# A density identity does not test the orbital

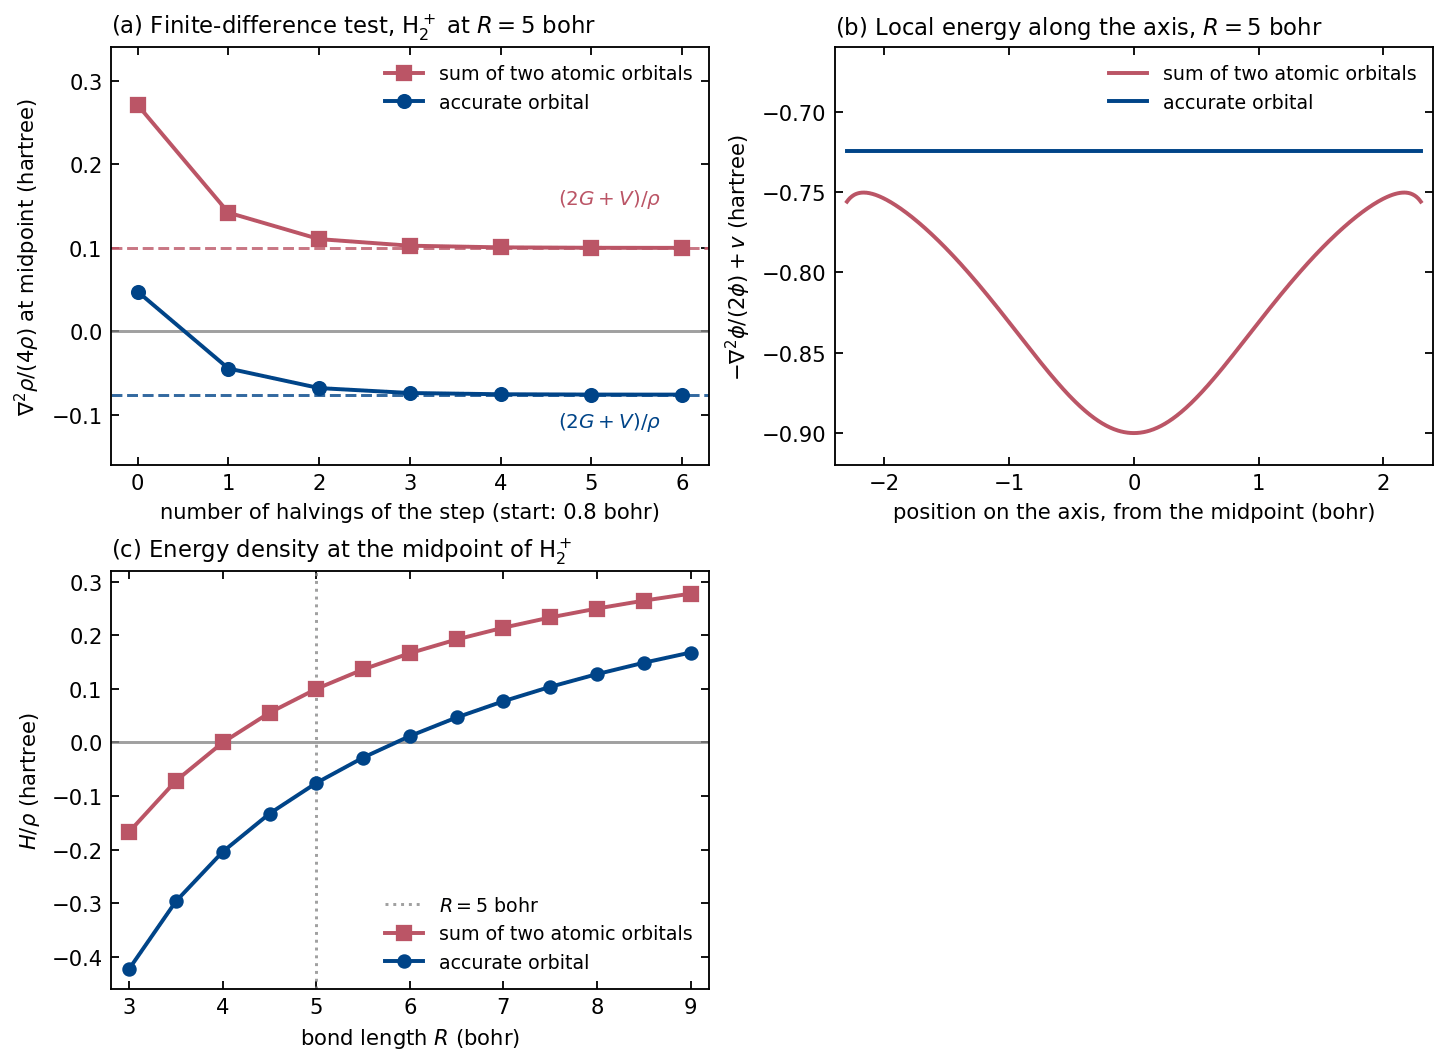

A common expectation is that if $\tfrac14\nabla^2\rho$ agrees with $2G+V$ at a bond's midpoint, the sign of $H=G+V$ there can be trusted to classify the bond: negative for shared, positive for closed-shell. One electron is enough to show otherwise.

**Derivation.** Take any smooth real orbital $\phi$, with density $\rho=\phi^2$. In atomic units, define

$$G=\tfrac12|\nabla\phi|^2,\qquad V=\tfrac12\left(\phi\nabla^2\phi-|\nabla\phi|^2\right).$$

Then

$$2G+V=\tfrac12\left(|\nabla\phi|^2+\phi\nabla^2\phi\right)=\tfrac14\nabla^2\rho .$$

Only the product rule was used, so $\phi$ need not solve the Schrödinger equation. The equation's demand concerns the local energy $e=-\nabla^2\phi/(2\phi)+v$, with $v$ the nuclear potential: $e$ must be the same everywhere. Since $H=\tfrac12\phi\nabla^2\phi$,

$$\frac H\rho=v-e .$$

An error in $e$ therefore enters $H/\rho$ in full, with opposite sign, while the identity stays exact.

**Test.** In (a), the finite-difference Laplacians of both H$_2^+$ orbitals settle on their own dashed lines as the step shrinks. Both pass, on opposite sides of zero.

Panel (b) explains the split. The accurate orbital has constant $e$; the sum of two undistorted hydrogen orbitals does not. At the midpoint each proton is 2.5 bohr away, so $v=-2/2.5=-0.80$ hartree. The bottom of the red dip then gives

$$H/\rho=-0.80+0.90=+0.10\ \text{hartree}.$$

This is the upper dashed line in (a), because symmetry makes $\nabla\phi$, and hence $G$, vanish at the midpoint. Repeat the subtraction with the blue line's height and you land on the lower one.

Panel (c) shows how far the damage reaches. Between the two zero crossings, over nearly 2 bohr of bond length, the orbitals assign opposite classes to the same ion. The identity checks the code that evaluates $G$ and $V$; the orbital has to be checked by other means, such as the flatness of $e$.